Gradient with respect to lattice vectors: limits for strained GaN with free c

Conventions. The lattice vectors are the columns of h, atoms sit at r_I = h s_I, Ω = det h > 0, and tensile stress is positive. A strain ε at fixed s gives dh = εh and dE = Ω Σ σ_ij ε_ij. Comparing with dE = Σ (∂E/∂h)_ij dh_ij, I get

∂E/∂h = Ωσ(hᵀ)⁻¹, ∂E/∂s_I = −hᵀF_I.

Since ∂Ω/∂h = Ω(hᵀ)⁻¹, the enthalpy H = E + PΩ has

∂H/∂h = Ω(σ + P1)(hᵀ)⁻¹.

An infinitesimal rotation (antisymmetric ε) leaves E unchanged, so σ is symmetric. That puts three relations on the nine components of ∂E/∂h and leaves six independent.

Epitaxy fixes a₁ and a₂ in the plane. The third column of Ω(hᵀ)⁻¹ is a₁×a₂, so

∂H/∂a₃ = (σ + P1)(a₁×a₂).

This is stress times area. In an n₁×n₂×n₃ supercell it grows as n₁n₂, independent of n₃. Free a₃ means σ_xz = σ_yz = 0 and σ_zz = −P.

Model. I take E quadratic in the Lagrangian strain, with s relaxed (F_I = 0, so relaxation adds nothing to the gradient). Let μ = a/a₀ = 1 + e and a₃ = c₀(γ, 0, λ). The groups are q = μ² − 1, r = 2C13/C33, k = C44/C33 and p = P/C33. With η = (λ² + γ² − 1)/2,

H/(Ω₀C33) = f(μ) + rqη/2 + η²/2 + kμ²γ²/2 + pμ²λ.

At γ = 0, stationarity in λ reads

λ(λ₀² − λ²) = 2pμ², λ₀² = 1 − rq.

With x = λ/λ₀ and y = 2pμ²/λ₀³ this becomes x − x³ = y. Two groups, rq and y, fix the height.

Strain and coupling (P = 0, r > 0)
• Small e: λ₀ = 1 − re − r(1 + r)e²/2 + …
• Large −rq: λ₀ ≈ √(−rq) [1 − 1/(2rq)]. The crossover is at |rq| ~ 1.
• Tension: λ₀ → 0 at μ² = 1 + 1/r.

Load
• Small |y|: x = 1 − y/2 − 3y²/8 + …
• Large pull, Y = −y: x ≈ Y^(1/3) + Y^(−1/3)/3. The crossover is at Y ~ 1.
• Compression: the minimum in λ ends at x = 1/√3, y = 2/(3√3).

The plot below compares the full solution of x − x³ = y under pull with its two limits; in these scaled variables no other parameter enters. The small-Y series follows the full curve at first, then turns down while the height keeps rising. The large-Y form lies too high at weak pull and is already close to the full curve at Y = 1.

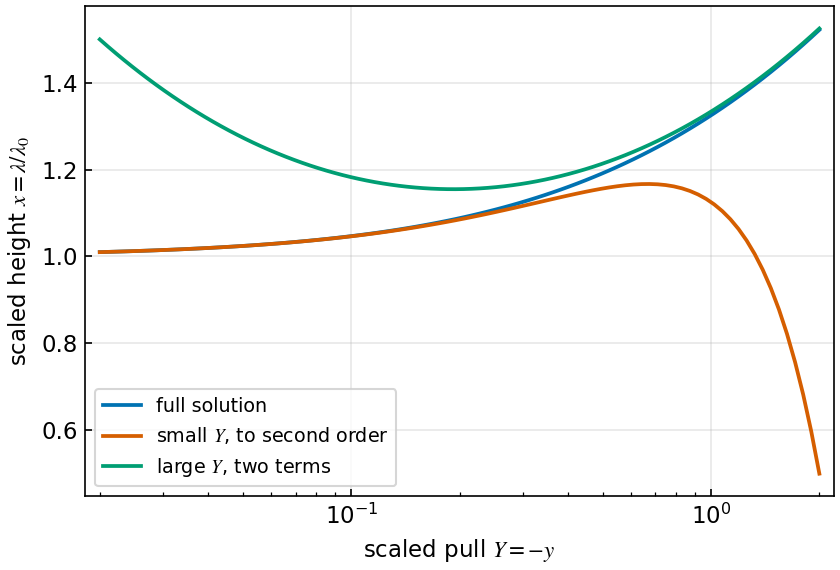

Strain against load. They cancel (λ = 1) at μ² = r/(r + 2p), or e ≈ −p/r for small p/r.

Shear. At the stationary height ∂²/∂γ² gives μ²(k − p/λ). Upright a₃ becomes unstable at P = C44 λ_t, λ_t² = λ₀² − 2kμ². This precedes the end of the minimum if kμ² < λ₀²/3. For small k, P ≈ C44 λ₀(1 − kμ²/λ₀²).

Numbers. I use C33 = 398 GPa and C44 = 105 GPa (compiled values, Oses 2018), with assumed C13 = 100 GPa, a₀ = 3.2 Å and c₀ = 5.2 Å. The conditions are e = −1 % and P = 1 GPa.

• At c = c₀: ∂H/∂c = (√3/2)a₀²(C13 q + Pμ²) = −0.0559 eV/Å. It is negative, so c lengthens.
• Relaxed: c − c₀ = 0.0132 Å.
• Cancellation at this P: e = −0.496 %. The chosen strain is more compressive, so strain wins.
• Tilt instability: 73.7 GPa, below the 79.3 GPa where the minimum in λ ends.

These four results belong to the model, since they rest on its quadratic energy and assumed parameters.